# Locating an unsubstituted atom: the first-moment and product-of-inertia conditions

## Conventions and statement of the result

A molecule is modelled as a rigid, nonlinear set of point masses $m_i$ with total mass $M$, free of external forces. Isotopic substitution changes a mass and leaves the geometry unchanged. The isotopologue to whose axes the coordinates refer is called the parent. Its *principal frame* is a Cartesian frame, fixed in the molecule, in which the kinetic energy takes the separated form

$$T=\tfrac12MV^2+\tfrac12\left(I_x\omega_x^2+I_y\omega_y^2+I_z\omega_z^2\right),\tag{1}$$

where $\mathbf V$ is the velocity of the origin and $\boldsymbol\omega$ the angular velocity. The rotational constants, expressed as frequencies, are $B_\alpha=h/(8\pi^2I_\alpha)$ with $\alpha=x,y,z$. The planar moments are defined by $P_z=\tfrac12(I_x+I_y-I_z)$ and its cyclic permutations, so three rotational constants give three planar moments.

We shall show that the coordinates in the principal frame obey three first-moment conditions,

$$\sum_i m_ix_i=\sum_i m_iy_i=\sum_i m_iz_i=0,\tag{2}$$

and three product-of-inertia conditions,

$$\sum_i m_ix_iy_i=\sum_i m_iy_iz_i=\sum_i m_iz_ix_i=0.\tag{3}$$

Let $k$ label an atom for which no substituted species is among the data, and let the other atoms be located. Then

$$x_k=-\frac1{m_k}\sum_{i\ne k}m_ix_i,\tag{4}$$

and likewise for $y_k$ and $z_k$. If the coordinate $x_j$ of a second atom is also unknown, and $z_j\ne z_k$, it is given by

$$x_j=-\frac{\sum_{i\ne j,k}m_ix_i\,(z_i-z_k)}{m_j\,(z_j-z_k)}.\tag{5}$$

The first derivation obtains these results from the kinetic energy as a quadratic form. The second obtains them from the forces and torques in a steadily rotating molecule.

## First derivation: reduction of the kinetic energy

### The energy in an arbitrary frame

Take any Cartesian frame fixed in the molecule, with atom $i$ at $\mathbf r_i$. The velocity of that atom is $\mathbf V+\boldsymbol\omega\times\mathbf r_i$. Define the first-moment vector and the planar-moment matrix by

$$\mathbf S=\sum_i m_i\mathbf r_i,\qquad \mathsf P=\sum_i m_i\mathbf r_i\mathbf r_i^{\mathsf T}.$$

Squaring the velocities and using $|\boldsymbol\omega\times\mathbf r|^2=\omega^2r^2-(\boldsymbol\omega\cdot\mathbf r)^2$ gives

$$T=\tfrac12MV^2+\mathbf V\cdot(\boldsymbol\omega\times\mathbf S)+\tfrac12\boldsymbol\omega^{\mathsf T}\left[(\operatorname{tr}\mathsf P)\,\mathsf 1-\mathsf P\right]\boldsymbol\omega.\tag{6}$$

The six components of $\mathbf V$ and $\boldsymbol\omega$ can be assigned independently at any instant. Equations (1) and (6) therefore describe the same energy when their coefficients agree term by term, and differ otherwise.

The coefficient of $V_x\omega_y$ in (6) is $S_z$, and (1) has no such term, so $S_z=0$. The coefficients of $V_y\omega_z$ and $V_z\omega_x$ give $S_x=0$ and $S_y=0$. These are the conditions (2). The coefficient of $\omega_x\omega_y$ in (6) is $-\sum_i m_ix_iy_i$, which must vanish as well, and the two other mixed terms complete the conditions (3). The remaining coefficients give $I_x=\sum_i m_i(y_i^2+z_i^2)$ and its permutations. Hence $P_z=\sum_i m_iz_i^2$, which is the second-moment condition, and the planar moments are the diagonal elements of $\mathsf P$.

### Existence and uniqueness of the frame

Moving the origin to the point $\mathbf a$ replaces $\mathbf S$ by $\mathbf S-M\mathbf a$. This vanishes for the single choice $\mathbf a=\mathbf S/M$, the centre of mass. The same move changes the matrix according to

$$\mathsf P\;\longrightarrow\;\sum_i m_i(\mathbf r_i-\mathbf a)(\mathbf r_i-\mathbf a)^{\mathsf T}=\mathsf P-\frac{\mathbf S\mathbf S^{\mathsf T}}{M}.\tag{7}$$

The new matrix is real and symmetric, so by the spectral theorem a rotation of the axes diagonalises it. The rotation leaves $\mathbf S=0$ intact, and a principal frame therefore exists. If the three eigenvalues differ, the frame is unique apart from the labels and directions of its axes. If $P_x=P_y\ne P_z$, the $z$ axis is fixed and any perpendicular pair in the $xy$ plane completes the frame.

### The coordinates supplied by substitution

Work in the principal frame of the parent, and add a mass $\Delta m$ to the atom at $\mathbf r=(x,y,z)$. The first moment becomes $\Delta m\,\mathbf r$, and the matrix becomes $\mathsf P+\Delta m\,\mathbf r\mathbf r^{\mathsf T}$. Applying (7) with the total mass $M+\Delta m$ refers it to the new centre of mass:

$$\tilde{\mathsf P}=\mathsf P+\mu\,\mathbf r\mathbf r^{\mathsf T},\qquad \mu=\frac{M\,\Delta m}{M+\Delta m}.\tag{8}$$

The eigenvalues $\tilde P_x,\tilde P_y,\tilde P_z$ are the planar moments of the substituted species. Because the added matrix has rank one, the characteristic polynomial is linear in $\mu$. With $d_\alpha=P_\alpha-\lambda$ it reads

$$\prod_\alpha(\tilde P_\alpha-\lambda)=d_xd_yd_z+\mu\left(x^2d_yd_z+y^2d_zd_x+z^2d_xd_y\right).$$

Setting $\lambda=P_z$ removes every term on the right except the last. Provided $P_z$ differs from $P_x$ and $P_y$, we obtain Kraitchman's equation,

$$z^2=\frac{(\tilde P_x-P_z)(\tilde P_y-P_z)(\tilde P_z-P_z)}{\mu\,(P_x-P_z)(P_y-P_z)}.\tag{9}$$

Cyclic permutation gives $x^2$ and $y^2$. The coordinates found from (9) thus belong to the frame in which (2) and (3) hold, and can be inserted in those conditions once their signs are chosen.

### Elimination of the unsubstituted atom

Separating the term $i=k$ in (2) gives $m_kx_k=-\sum_{i\ne k}m_ix_i$, which is (4). Inserting (4) for both $x_k$ and $z_k$ in the last condition of (3) gives a relation among the other atoms:

$$G\equiv\sum_{i\ne k}m_ix_iz_i+\frac1{m_k}\Big(\sum_{i\ne k}m_ix_i\Big)\Big(\sum_{i\ne k}m_iz_i\Big)=0.\tag{10}$$

The last bracket equals $-m_kz_k$, so $G=\sum_{i\ne k}m_ix_i(z_i-z_k)$. This expression is linear in $x_j$, with coefficient $m_j(z_j-z_k)$. When the coefficient is nonzero, solving $G=0$ for $x_j$ gives (5).

## Second derivation: balance of forces and torques

### Steady axes

Let the atoms obey Newton's laws in an inertial frame, and let the molecule be held rigid by pair forces. The force $\mathbf f_{il}$ exerted on atom $i$ by atom $l$ satisfies $\mathbf f_{il}=-\mathbf f_{li}$ and lies along the line joining the two atoms. Each pair then contributes zero to the total force, and its contribution $(\mathbf r_i-\mathbf r_l)\times\mathbf f_{il}$ to the total torque is zero too. The net forces $\mathbf F_i$ on the atoms therefore satisfy

$$\sum_i\mathbf F_i=0,\qquad\sum_i\mathbf r_i\times\mathbf F_i=0.\tag{11}$$

Because the total force vanishes, the torque may be taken about any point. With $\mathbf F_i=m_i\ddot{\mathbf r}_i$, the relations (11) are the six equations of motion of a free rigid body. They are thus necessary and sufficient for a proposed rigid motion to be possible.

Call a line fixed in the molecule a *steady axis* if it can remain at rest while the molecule turns about it at a constant rate $\omega\ne0$. Let $\boldsymbol\rho_i$ be the perpendicular vector from the line to atom $i$. In such a motion each atom moves uniformly on a circle and needs the force $\mathbf F_i=-m_i\omega^2\boldsymbol\rho_i$. A line is a steady axis when these centripetal forces satisfy (11).

### Existence of a steady axis

Assign to every line the number $K=\sum_i m_i\rho_i^2$. Keep the line fixed and displace the molecule rigidly by $\delta\mathbf r_i=\delta\mathbf a+\delta\boldsymbol\phi\times\mathbf r_i$. Then $\delta K=2\sum_i m_i\boldsymbol\rho_i\cdot\delta\mathbf r_i$, and the virtual work of the centripetal forces is

$$\delta\mathbf a\cdot\sum_i\mathbf F_i+\delta\boldsymbol\phi\cdot\sum_i\mathbf r_i\times\mathbf F_i=-\tfrac12\omega^2\,\delta K.\tag{12}$$

Displacing the molecule is equivalent to displacing the line in the opposite sense. The function $K$ is continuous, the directions of a line form a compact set, and $K$ grows without bound as the line recedes from the molecule. Some line therefore gives $K$ its least value. For that line $\delta K=0$ for every $\delta\mathbf a$ and $\delta\boldsymbol\phi$, so (12) implies (11). The line is a steady axis, and we call it $z$.

### The conditions from the first axis

For rotation about $z$, with the origin anywhere on that axis, the force on atom $i$ and its torque are

$$\mathbf F_i=-m_i\omega^2(x_i,\,y_i,\,0),\qquad\mathbf r_i\times\mathbf F_i=m_i\omega^2(y_iz_i,\,-z_ix_i,\,0).\tag{13}$$

The balance of forces gives $\sum_i m_ix_i=\sum_i m_iy_i=0$. The balance of torques gives $\sum_i m_iy_iz_i=\sum_i m_iz_ix_i=0$. Four of the six conditions thus follow from one steady axis, whatever the position of the origin along it and whatever the azimuth of the $x$ axis.

### The conditions from a second axis

Among the lines that meet the $z$ axis at right angles, choose one with the least $K$, which exists by the same continuity argument. Call it $x$, and take the intersection as the origin. Rotation about this line requires

$$\mathbf F_i=-m_i\omega^2(0,\,y_i,\,z_i),\qquad\mathbf r_i\times\mathbf F_i=m_i\omega^2(0,\,z_ix_i,\,-x_iy_i).\tag{14}$$

By the choice of the line, $K$ is stationary under a shift along $z$ and under a rotation about $z$. Equation (12) then shows that the $z$ components of the total force and total torque vanish:

$$\sum_i m_iz_i=0,\qquad\sum_i m_ix_iy_i=0.$$

This completes (2) and (3). The $y$ components of the sums of (14) vanish by the four conditions already found, so $x$ is a steady axis. The force and torque for rotation about $y$ contain the same six sums, so $y$ is a steady axis as well.

### The unsubstituted atom as a counterweight

In steady rotation about $z$, the force on atom $k$ is opposite to the sum of the forces on all the other atoms. Its $x$ component gives

$$-m_k\omega^2x_k=\omega^2\sum_{i\ne k}m_ix_i,$$

which is (4). The $y$ component gives $y_k$, and rotation about $x$ gives $z_k$.

To find $x_j$, take the torque about the point $(0,0,z_k)$. The lever arm of atom $i$ along the axis is $z_i-z_k$, so atom $k$ drops out of the $y$ component of the torque. That component vanishes when

$$m_jx_j(z_j-z_k)+\sum_{i\ne j,k}m_ix_i(z_i-z_k)=0,$$

which is (5). The restriction $z_j\ne z_k$ states that atom $j$ must have a lever arm.

### Identification with the principal frame

It remains to show that the three steady axes give the energy (1). For rotation about $z$ the angular momentum is

$$\mathbf J=\omega\sum_i m_i\left(-z_ix_i,\,-y_iz_i,\,x_i^2+y_i^2\right).$$

Its first two components vanish by the torque balance, so $\mathbf J$ lies along the axis and has magnitude $K_z\omega$, where $K_z$ is the value of $K$ for that axis. The same holds for $x$ and $y$. Since $\mathbf J$ is linear in $\boldsymbol\omega$, a general rotation has $J_\alpha=K_\alpha\omega_\alpha$ and the energy $\tfrac12\boldsymbol\omega\cdot\mathbf J=\tfrac12\sum_\alpha K_\alpha\omega_\alpha^2$.

The rotation carries the linear momentum $\boldsymbol\omega\times\sum_i m_i\mathbf r_i$, which is zero by the force balance. Adding a common velocity $\mathbf V$ to all atoms therefore adds $\tfrac12MV^2$ and no cross term. The energy has the form (1) with $I_\alpha=K_\alpha$, and the steady axes form a principal frame.

## Errors and signs

Take the masses as free of error. Equation (4) is linear in the coordinates, so

$$\operatorname{Var}x_k=\frac1{m_k^2}\sum_{i\ne k}\sum_{l\ne k}m_im_l\operatorname{Cov}(x_i,x_l).\tag{15}$$

For uncorrelated errors with standard deviations $\sigma_i$ this reduces to

$$\operatorname{Var}x_k=\sum_{i\ne k}\left(\frac{m_i}{m_k}\right)^2\sigma_i^2.\tag{16}$$

If $n$ equivalent atoms of mass $m$ share one measured coordinate, their errors are fully correlated. Their block in (15) then has $n^2$ equal terms, and they enter (16) as a single atom of mass $nm$.

Equation (9) supplies the square of a coordinate. If $x_j^2$ has the standard deviation $s$, then to first order $x_j$ has the standard deviation $s/(2|x_j|)$, which grows as the atom approaches the plane $x=0$. Equation (5) avoids this division by $x_j$. Differentiating (10) and using (4) gives

$$\frac{\partial G}{\partial x_i}=m_i(z_i-z_k),\qquad\frac{\partial G}{\partial z_i}=m_i(x_i-x_k).$$

The requirement $\delta G=0$ then gives the first-order error of (5):

$$\delta x_j=-\frac{\sum_{i\ne j,k}m_i(z_i-z_k)\,\delta x_i+\sum_{i\ne k}m_i(x_i-x_k)\,\delta z_i}{m_j(z_j-z_k)}.\tag{17}$$

This remains finite as $x_j\to0$.

When $|x_j|$ is known from substitution, the product condition can be used to test signs instead. Equation (4) provides no such test, because it returns a value of $x_k$ for every choice of signs. The quantity $G$ contains no adjustable coordinate and must vanish. With the $z$ coordinates fixed, reversing one $x_i$ changes $G$ by $-2m_ix_i(z_i-z_k)$, and the wrong sign is detected when this change exceeds the error of $G$. Reversing all the $x_i$ preserves $G=0$ and produces the mirror image, which has the same moments.

## The fluorine atom in a model of CH$_3$F

Take a rigid molecule with a threefold axis and the assumed parameters $r_{\mathrm{CF}}$ = 1.38 Å, $r_{\mathrm{CH}}$ = 1.09 Å and an HCF angle of 109°. All the numerical results below belong to this model. The masses are 1.007825 amu for H, 2.014102 amu for D, 12 amu for $^{12}$C, 13.003355 amu for $^{13}$C and 18.998403 amu for F. Diagonalising the matrix (7) gives the following planar moments, in amu Å$^2$, which serve as the data. No species in the set is substituted at fluorine.

| Species | Smallest | Middle | Largest |
|---|---|---|---|
| CH$_3$F | 1.60572 | 1.60572 | 17.97727 |
| $^{13}$CH$_3$F | 1.60572 | 1.60572 | 18.50964 |
| CH$_2$DF | 1.60572 | 2.57060 | 19.22017 |
| $^{13}$CH$_2$DF | 1.60572 | 2.57614 | 19.70394 |
| CHD$_2$F | 2.04726 | 3.20897 | 20.31426 |

### The axial coordinate

Let CH$_3$F be the parent, with $z$ along the threefold axis, so that $P_z$ is its largest planar moment. Carbon lies on the axis and the hydrogen atoms are spaced by $2\pi/3$ around it. Equation (4) then gives $x_{\mathrm F}=y_{\mathrm F}=0$, and the conditions (3) are satisfied by symmetry whatever the axial coordinates are.

Direct the axis so that $z_{\mathrm C}$ is negative, and take $z_{\mathrm H}$ negative too. Equation (9), applied to the second and third rows, gives $z_{\mathrm C}$ = -0.7391 Å and $z_{\mathrm H}$ = -1.0939 Å. The first-moment condition is

$$z_{\mathrm F}=-\frac{m_{\mathrm C}z_{\mathrm C}+3m_{\mathrm H}z_{\mathrm H}}{m_{\mathrm F}}.\tag{18}$$

It gives $z_{\mathrm F}$ = 0.6409 Å and $z_{\mathrm F}-z_{\mathrm C}$ = 1.3800 Å, which recovers the assumed bond length. The opposite sign of $z_{\mathrm H}$ would give $z_{\mathrm F}$ = 0.2927 Å and $\sum_i m_iz_i^2$ = 11.80 amu Å$^2$. That choice is excluded by the tabulated $P_z$ of 17.98 amu Å$^2$.

Assume uncorrelated errors $\sigma_{\mathrm C}$ = 0.001 Å in $z_{\mathrm C}$ and $\sigma_{\mathrm H}$ = 0.003 Å in the common coordinate $z_{\mathrm H}$. Then

$$\operatorname{Var}z_{\mathrm F}=\left(\frac{m_{\mathrm C}}{m_{\mathrm F}}\right)^2\sigma_{\mathrm C}^2+\left(\frac{3m_{\mathrm H}}{m_{\mathrm F}}\right)^2\sigma_{\mathrm H}^2,\tag{19}$$

and the standard deviation is 0.00079 Å. Counting the three hydrogen atoms as independent would give the smaller value 0.00069 Å. In the bond length $z_{\mathrm F}-z_{\mathrm C}$ the carbon coordinate occurs both directly and through (18). The factor $m_{\mathrm C}/m_{\mathrm F}$ in (19) is then replaced by $1+m_{\mathrm C}/m_{\mathrm F}$, and the standard deviation is 0.00170 Å.

### Signs and a small transverse coordinate

Now let CH$_2$DF be the parent, with D in the mirror plane $xz$. Its principal axes are turned about $y$ by 3.80° from those of CH$_3$F, and its planar moments are ordered $P_y<P_x<P_z$. The two hydrogen atoms have common $x$ and $z$ and opposite $y$, so the conditions that contain $y$ hold by symmetry. Equation (9) locates C from $^{13}$CH$_2$DF, H from CHD$_2$F, and D from CH$_3$F, for which $\Delta m$ is negative.

| Atom | Magnitude of $x$ (Å) | Magnitude of $z$ (Å) |
|---|---|---|
| C | 0.0765 | 0.7041 |
| D | 0.9283 | 1.1266 |
| H | 0.6142 | 1.0240 |

Take the three $z$ coordinates negative, as in the symmetric parent. Equation (4) gives $z_{\mathrm F}$ = 0.6728 Å. Direct the $x$ axis so that $x_{\mathrm D}$ is positive. Four choices of sign remain, and $G$ vanishes when $x_{\mathrm H}$ and $x_{\mathrm C}$ are both negative. In amu Å$^2$, it equals -2.53 if $x_{\mathrm C}$ is reversed, -4.20 if $x_{\mathrm H}$ is reversed, and -6.73 if both are. The product condition therefore selects one of the four choices.

Alternatively, discard the substitution value of the small coordinate $x_{\mathrm C}$ and use (5) with $j=\mathrm C$ and $k=\mathrm F$:

$$x_{\mathrm C}=-\frac{m_{\mathrm D}x_{\mathrm D}(z_{\mathrm D}-z_{\mathrm F})+2m_{\mathrm H}x_{\mathrm H}(z_{\mathrm H}-z_{\mathrm F})}{m_{\mathrm C}(z_{\mathrm C}-z_{\mathrm F})}.$$

This gives $x_{\mathrm C}$ = -0.0765 Å, after which (4) gives $x_{\mathrm F}$ = 0.0151 Å. Assume that the square of each tabulated coordinate has an independent error with standard deviation $s$ = 0.0005 Å$^2$. To first order, the standard deviation of $x_{\mathrm C}$ is then 0.00327 Å from direct substitution, and it has the smaller value 0.00011 Å according to (17).

## Bias of the second-moment condition

For a rigid molecule, $z_k^2$ also follows from $P_z=\sum_i m_iz_i^2$. To compare this estimate with (4) in the presence of zero-point motion, let the data be effective ground-state moments

$$P_z^0=P_z^e+\varepsilon,$$

where $P_z^e$ belongs to the rigid equilibrium geometry with coordinates $z_i$. Assume that $\varepsilon$ is a differentiable function of the masses, homogeneous of degree $1/2$. This is the degree of a mass times a harmonic mean-square zero-point displacement, since the latter has degree $-1/2$ at fixed force constants.

Take the substitutions in the limit $\Delta m\to0$. In (9) the ratio $(\tilde P_z-P_z)/\mu$ then tends to $\partial P_z/\partial m_i$, and the remaining factor tends to 1. For the rigid moments this shows that $\partial P_z^e/\partial m_i=z_i^2$. For the effective moments it defines the substitution coordinates $z_i^s$:

$$(z_i^s)^2=\frac{\partial P_z^0}{\partial m_i}=z_i^2+\frac{\partial\varepsilon}{\partial m_i}.\tag{20}$$

Equation (20) also defines the value $z_k^s$ that a substitution at atom $k$ would give. Multiply by $m_i$ and sum over all atoms. Euler's theorem for homogeneous functions gives $\sum_i m_i\,\partial\varepsilon/\partial m_i=\varepsilon/2$, so

$$P_z^s\equiv\sum_i m_i(z_i^s)^2=P_z^e+\tfrac12\varepsilon=P_z^0-\tfrac12\varepsilon.\tag{21}$$

For a parent with three distinct planar moments, the same argument applies to each axis. Adding two such relations gives $I^0-I^s=\tfrac12(I^0-I^e)$ for each moment of inertia. Thus $I^s<I^0$ when the vibrational term $I^0-I^e$ is positive, and the inequality reverses when that term is negative.

The second-moment estimate $z_k^{(2)}$ is obtained by requiring the structure to reproduce $P_z^0$. By (21),

$$\big(z_k^{(2)}\big)^2=\frac1{m_k}\Big[P_z^0-\sum_{i\ne k}m_i(z_i^s)^2\Big]=(z_k^s)^2+\frac{\varepsilon}{2m_k}.\tag{22}$$

The whole difference $P_z^0-P_z^s$ is assigned to atom $k$. For positive $\varepsilon$, the atom is placed farther from the plane $z=0$ than substitution would place it.

The first-moment estimate $z_k^{(1)}$ is (4) evaluated with the $z_i^s$. For nonzero $z_i$, expanding (20) to first order gives

$$z_k^{(1)}=z_k-\frac1{m_k}\sum_{i\ne k}\frac{m_i}{2z_i}\frac{\partial\varepsilon}{\partial m_i}.\tag{23}$$

This estimate depends on the derivatives of $\varepsilon$ and lacks the additional term of (22).

As a definite model, assume $\varepsilon=C\sqrt{P_z^e}$ with $C$ independent of the masses, and write $\eta=\varepsilon/P_z^e$ for the parent. Then $\partial\varepsilon/\partial m_i=\eta z_i^2/2$, so every substitution coordinate is stretched by the same factor $\sqrt{1+\eta/2}$. The two estimates become

$$z_k^{(1)}=z_k\sqrt{1+\tfrac12\eta}=z_k^s,\qquad z_k^{(2)}=z_k\sqrt{1+\tfrac12\eta+\frac{\eta P_z^e}{2m_kz_k^2}}.\tag{24}$$

To first order in $\eta$, their relative errors are $\eta/4$ and $(\eta/4)\left[1+P_z^e/(m_kz_k^2)\right]$. For fluorine in the model CH$_3$F the bracket equals 3.30. With an assumed $\eta$ = 0.005, equation (24) puts $z_{\mathrm F}^{(1)}$ above the equilibrium coordinate by 0.00080 Å and $z_{\mathrm F}^{(2)}$ above it by 0.00264 Å.

The first-moment and second-moment estimates (24) are compared in the figure through their displacements from the equilibrium coordinate as $\eta$ varies, with $z_{\mathrm F}$ = 0.6409 Å and $P_z^e$ = 17.98 amu Å$^2$ held fixed. Both displacements vanish for the rigid molecule and grow almost linearly with $\eta$. That of the second-moment estimate grows about 3.3 times as fast, because the whole difference $P_z^0-P_z^s$ is assigned to fluorine.

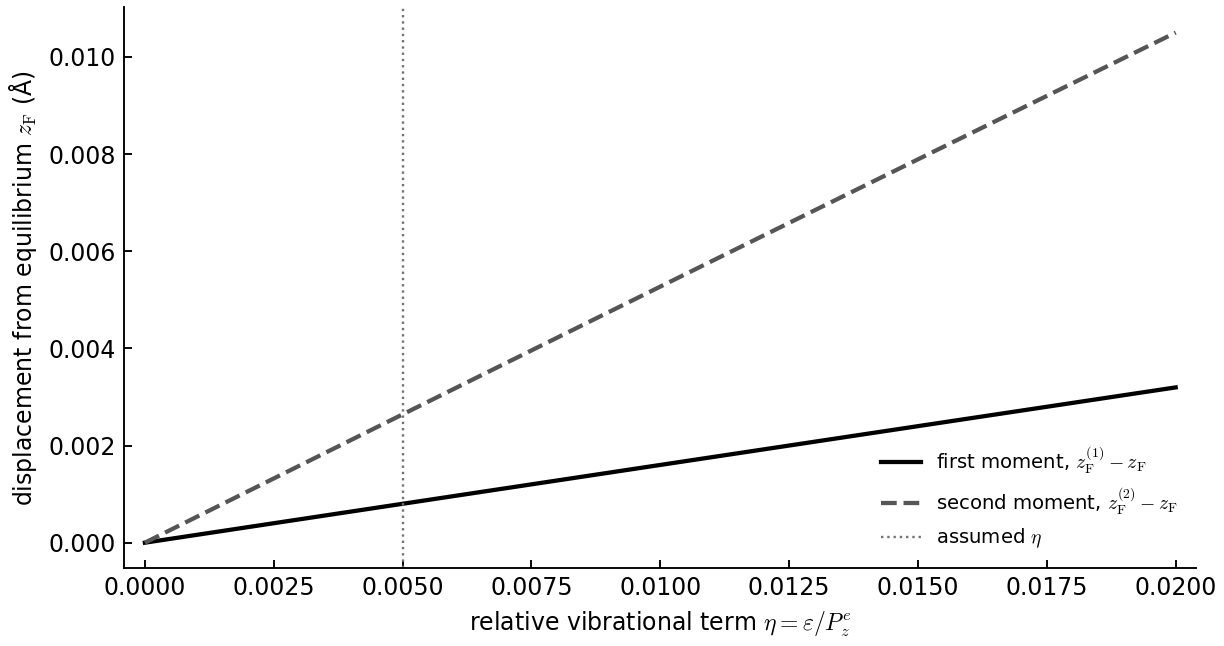

## What each route assumes

**Both routes** assume a free, rigid, nonlinear set of point masses whose values are known. Equation (4) needs the signed coordinates of all the other atoms, referred to the axes of one and the same parent. Equation (5) needs $z_j\ne z_k$ in addition. A product condition that has been used to calculate a coordinate is satisfied by construction and cannot also test the signs.

**The first route** assumes that the kinetic energy is the quadratic form (6), with six independent velocity components. It uses the spectral theorem and makes no statement about the forces that hold the molecule together. It establishes the existence of the principal frame and the extent to which that frame is unique. With the further premise that the geometry is the same in all isotopologues, it also yields (9), for an axis whose planar moment differs from the other two.

**The second route** assumes Newton's laws and internal forces with zero sum and zero total torque, a property derived here from central pair forces. It replaces the diagonalisation by two minimisations of $K$. It identifies the first-moment conditions with the balance of forces and the product conditions with the balance of torques. It constructs a principal frame without addressing uniqueness, and it takes the coordinates of the other atoms as supplied.

**The error and bias formulas** rest on further premises that are independent of the route. Equation (16) requires uncorrelated errors, and (17) is of first order in the errors. Equations (21) and (22) require infinitesimal substitutions and a vibrational term homogeneous of degree $1/2$ in the masses. Both routes prove (2) and (3) for the rigid coordinates. These conditions carry over to substitution coordinates when the coordinates along each axis are stretched by a common factor, as in the model leading to (24). For a general $\varepsilon$, the first-moment estimate differs from the equilibrium coordinate by the amount given to first order in (23).